# Charge-imbalance relaxation time from the null voltage of a double junction

## Problem

In an Al–oxide–Sn–oxide–Cu double junction the Al electrode injects a current and the Cu electrode is the probe. Both are taken as normal metals in equilibrium at temperature $T$. The Sn film is represented by a model BCS superconductor just below its transition, with an isotropic gap $\Delta$ and an assumed normal-state density of states per spin $N_0$ = 10 eV⁻¹ nm⁻³. All inferred values belong to this model. The film has area 0.1 mm² and thickness 200 nm, which define its volume $\Omega$.

The injector carries $I$ = 2.00 mA at a bias $U$ = 10.0 mV. Each run records the probe voltage $V$ at zero probe current, and the probe's zero-bias conductance divided by its normal-state value, $g\equiv g_{NS}$. The readings are made for this exercise.

| Run | $T$ (K) | $g$ | $V$ (nV) |
|---|---|---|---|
| 1 | 3.45 | 0.807 | 6.9 |
| 2 | 3.65 | 0.919 | 9.9 |
| 3 | 3.76 | 0.980 | 18.6 |

The readings have independent standard errors $\sigma_g$ = 0.002 and $\sigma_V$ = 0.1 nV. The product $N_0\Omega$ has an assumed uncertainty of 10 %, common to all runs. Treat $T$, $I$ and $U$ as free of error.

**(a)** Relate $V$ to the charge imbalance $Q^*$.

**(b)** Relate $V$ to $I$ and the relaxation time $\tau\equiv\tau_{Q^*}$.

**(c)** Infer $\Delta$ and $\tau$ for each run. From runs 1 and 3 find $\tau_0$ and $p$ in the trial law $\tau=\tau_0 z^{-p}$, where $z=\Delta/k_BT$.

**(d)** Propagate the errors and check the trial law with run 2.

## Conventions and premises

Take $e>0$. A bias is the electrochemical potential of a normal electrode minus that of the pairs, divided by $e$. A current is $e$ times the electron flow into the film. Both signs are opposite to the electrical ones, so their ratio is unchanged.

A state of normal energy $\xi$ has excitation energy $E=\sqrt{\xi^2+\Delta^2}$, effective charge $q=\xi/E$ and coherence factors $u^2=(1+q)/2$, $v^2=(1-q)/2$. Its occupation $f$ is written $f_>$ for $\xi>0$ and $f_<$ for $\xi<0$. The Fermi function is $f_0$. On each branch $|d\xi|=\rho\,dE$ with $\rho=1/|q|$, so

$$Q^*=2N_0\int_{-\infty}^{\infty}qf\,d\xi=2N_0\int_\Delta^\infty(f_>-f_<)\,dE .$$

The occupations and the gap are uniform in $\Omega$. The density of states $N_0$ and the tunnelling matrix elements are independent of energy. Within the film $Q^*$ decays at the rate $Q^*/\tau$.

## Solution

### (a) Probe voltage

For a junction of normal-state conductance $G$ at bias $U$, the golden rule gives

$$\dot f=\Gamma\left\{u^2[f_0(E-eU)-f]+v^2[f_0(E+eU)-f]\right\},\qquad \Gamma=\frac{G}{2N_0e^2\Omega}. \tag{1}$$

The first term creates a quasiparticle by adding an electron to the film, the second by removing one. The current therefore contains their difference. At fixed $E$, the factors $u^2$ and $v^2$ each sum to 1 over the two branches, and $u^2-v^2=\pm|q|$. With $W=f_0(E-eU)-f_0(E+eU)$,

$$I=\frac Ge\int_\Delta^\infty\left[\rho W-(f_>-f_<)\right]dE=\frac Ge\int_\Delta^\infty\rho W\,dE-\frac{GQ^*}{2N_0e}. \tag{2}$$

Apply this to the probe at bias $V$, with $e|V|\ll k_BT$. Then $W=-2eVf_0'(E)$, and the first term becomes $GgV$, where

$$g=2\int_\Delta^\infty\rho\,(-f_0')\,dE=\int_0^\infty\frac{dx}{2\cosh^2(\epsilon/2)},\qquad \epsilon=\sqrt{x^2+z^2}, \tag{3}$$

and $x=\xi/k_BT$. Zero probe current requires

$$\boxed{V=\frac{Q^*}{2N_0e\,g}} \tag{4}$$

### (b) Steady injection

Multiply (1) by $2N_0q$ and integrate over $\xi$. The branch sums of $qu^2$ and $qv^2$ are $q^2$ and $-q^2$, so tunnelling contributes

$$\dot Q^*=2N_0\Gamma\int_\Delta^\infty\frac W\rho\,dE-\Gamma Q^* .$$

Take $\Gamma\tau\ll1$ for both junctions. The loss $\Gamma Q^*$ then drops out against $Q^*/\tau$, and so does the last term of (2) against the injected current. The source is $F^*I/e\Omega$, with

$$F^*=\frac{\int_\Delta^\infty\rho^{-1}W\,dE}{\int_\Delta^\infty\rho W\,dE}. \tag{5}$$

In the steady state $Q^*=F^*I\tau/e\Omega$, and (4) gives the Tinkham–Clarke voltage

$$\boxed{V=\frac{F^*I\tau}{2N_0e^2\Omega\,g}} \tag{6}$$

For $eU\gg\Delta,\,k_BT$ the denominator of (5) tends to $eU$. The denominator minus the numerator tends to $\int_0^\infty\Delta^2\,d\xi/(\xi^2+\Delta^2)=\pi\Delta/2$. To first order in $\Delta/eU$,

$$F^*=1-\frac{\pi\Delta}{2eU}, \tag{7}$$

which tends to 1 at large bias.

### (c) Inversion

Differentiating (3) gives

$$s\equiv-\frac{dg}{d\ln z}=z^2\int_0^\infty\frac{\tanh(\epsilon/2)}{2\epsilon\cosh^2(\epsilon/2)}\,dx>0. \tag{8}$$

Thus $g$ falls monotonically from 1 at $z=0$ towards 0, and each reading fixes a unique $z$. Solve (3) for $z$, take $F^*$ from (7), and invert (6):

$$\tau=\frac{2N_0e^2\Omega}{I}\,\frac{gV}{F^*}. \tag{9}$$

| Run | $z$ | $\Delta$ (meV) | $F^*$ | $\tau$ (ns) |
|---|---|---|---|---|
| 1 | 1.023 | 0.304 | 0.952 | 0.187 |
| 2 | 0.634 | 0.200 | 0.969 | 0.301 |
| 3 | 0.308 | 0.0999 | 0.984 | 0.593 |

In run 1, which has the largest gap, the full ratio (5) exceeds (7) by 0.095 %. In run 3, which has the largest voltage, $eV/k_BT$ = 5.7 × 10⁻⁵. For the injector $I\simeq GU$, so that run has $\Gamma\tau\simeq gV/(F^*U)$ = 1.9 × 10⁻⁶. Both values satisfy the premises of (4) and (6).

With $L=\ln(z_1/z_3)$ = 1.20, the trial law gives

$$p=\frac{\ln(\tau_3/\tau_1)}{L},\qquad \tau_0=\tau_1z_1^{\,p}.$$

The values are $p$ = 0.962 and $\tau_0$ = 0.191 ns.

### (d) Errors

Work to first order in the errors, at first with $N_0\Omega$ fixed. Equation (8) gives $\delta\ln z=-\delta g/s$, and (7) gives $\delta\ln F^*=-[(1-F^*)/F^*]\,\delta\ln z$. Then (9) yields

$$\delta\ln\tau=\frac{\delta V}{V}+a\,\delta g,\qquad a=\frac1g-\frac{1-F^*}{F^*s}.$$

Hence $\sigma_\Delta/\Delta=\sigma_g/s$ and $(\sigma_\tau/\tau)^2=(\sigma_V/V)^2+a^2\sigma_g^2$.

The same reading $g$ enters both $z$ and $\tau$, so their errors are correlated. The combination that displaces a run from the trial law is

$$r=\delta\ln\tau+p\,\delta\ln z=\frac{\delta V}{V}+\left(a-\frac ps\right)\delta g .$$

The $r_i$ of different runs are independent, with variances

$$\sigma_i^2=\left(\frac{\sigma_V}{V_i}\right)^2+\left(a_i-\frac p{s_i}\right)^2\sigma_g^2 .$$

| Run | $s$ | $a$ | $\sigma_\Delta/\Delta$ (%) | $\sigma_\tau/\tau$ (%) | $\sigma_i$ (%) |
|---|---|---|---|---|---|
| 1 | 0.333 | 1.09 | 0.60 | 1.5 | 1.5 |
| 2 | 0.153 | 0.877 | 1.3 | 1.0 | 1.5 |
| 3 | 0.0395 | 0.616 | 5.1 | 0.55 | 4.8 |

From run 1 to run 3 the relative error of $\tau$ falls while that of $\Delta$ rises. For small $z$ the integral in (8) tends to a constant, so $s\propto z^2$ and $s\simeq2(1-g)$. The relative gap error $\sigma_g/[2(1-g)]$ therefore grows as $z^{-2}$ towards the transition, within the range $\sigma_g\ll1-g$ of the linearisation.

Varying $\ln\tau_i=\ln\tau_0-p\ln z_i$ gives $r_i=\delta\ln\tau_0-\delta p\,\ln z_i$ for runs 1 and 3. The solution is

$$\delta p=\frac{r_3-r_1}{L},\qquad \delta\ln\tau_0=\frac{r_3\ln z_1-r_1\ln z_3}{L},$$

so that

$$\sigma_p=\frac{\sqrt{\sigma_1^2+\sigma_3^2}}{L},\qquad \frac{\sigma_{\tau_0}}{\tau_0}=\frac{\sqrt{\sigma_3^2\ln^2z_1+\sigma_1^2\ln^2z_3}}{L}.$$

An error in $N_0\Omega$ adds the same amount $\delta\ln(N_0\Omega)$ to every $r_i$. It cancels from $p$ and passes in full to $\ln\tau_0$, because the voltages fix the ratio $\tau/N_0\Omega$. The results are

**$p$ = 0.96 ± 0.04**

**$\tau_0$ = (0.191 ± 0.003 ± 0.019) ns,**

where the first error of $\tau_0$ comes from the readings and the second from $N_0\Omega$. The conductance reading of run 3 supplies 90 % of the variance of $p$. Setting $g=F^*=1$ in (9), with the same $z_i$, would give $p=\ln(V_3/V_1)/L$ = 0.83, which is lower by more than $2\sigma_p$.

Run 2 was not used to find $p$ and $\tau_0$. Its residual is $D=\ln(\tau_2z_2^{\,p}/\tau_0)$. With $w=\ln(z_1/z_2)/L$ = 0.398, its variation is $\delta D=r_2-(1-w)r_1-wr_3$, from which the error of $N_0\Omega$ again cancels. Therefore

$$\sigma_D^2=\sigma_2^2+(1-w)^2\sigma_1^2+w^2\sigma_3^2 ,$$

and $D$ = 0.015 ± 0.026. Run 2 agrees with the trial law within one standard error, and the exponent lies within two standard errors of $p=1$. The readings are thus consistent with $\tau_{Q^*}\propto k_BT/\Delta$ over the range of the three runs.

The check of the trial law with run 2 is shown on logarithmic axes of $\tau$ against $z$, with $N_0\Omega$ held at its assumed value. The line of slope $-p$ passes through run 1 (right) and run 3 (left) by construction, and run 2 lies only 1.5 % above it. Setting $g=F^*=1$ in (9) at the same $z_i$ raises $\tau$ by 18 % in run 1 but hardly at all in run 3, which lowers the exponent from 0.96 to 0.83.

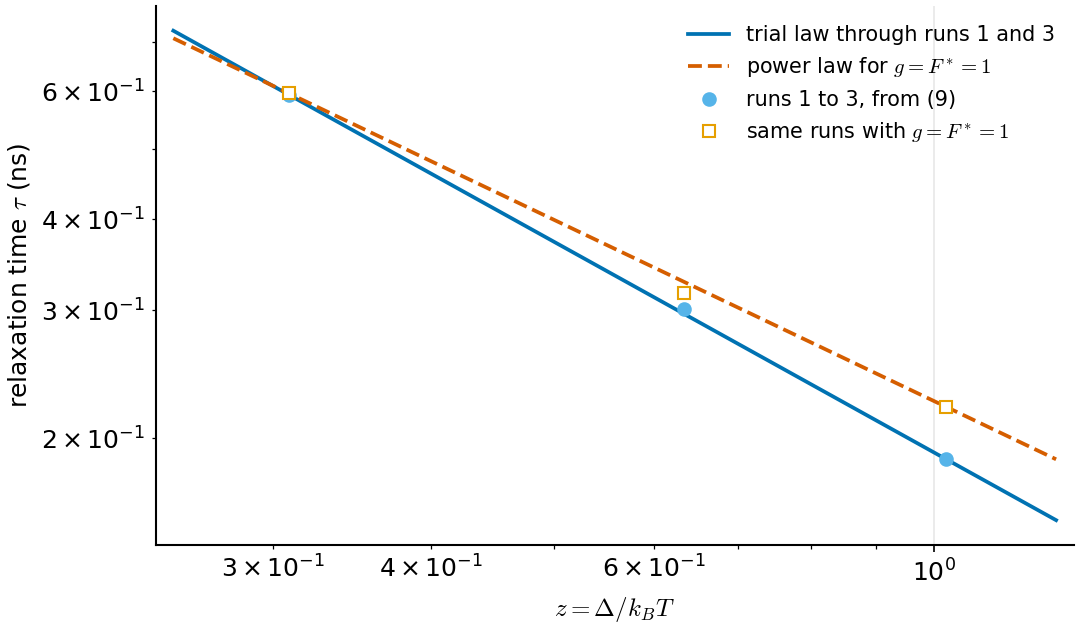

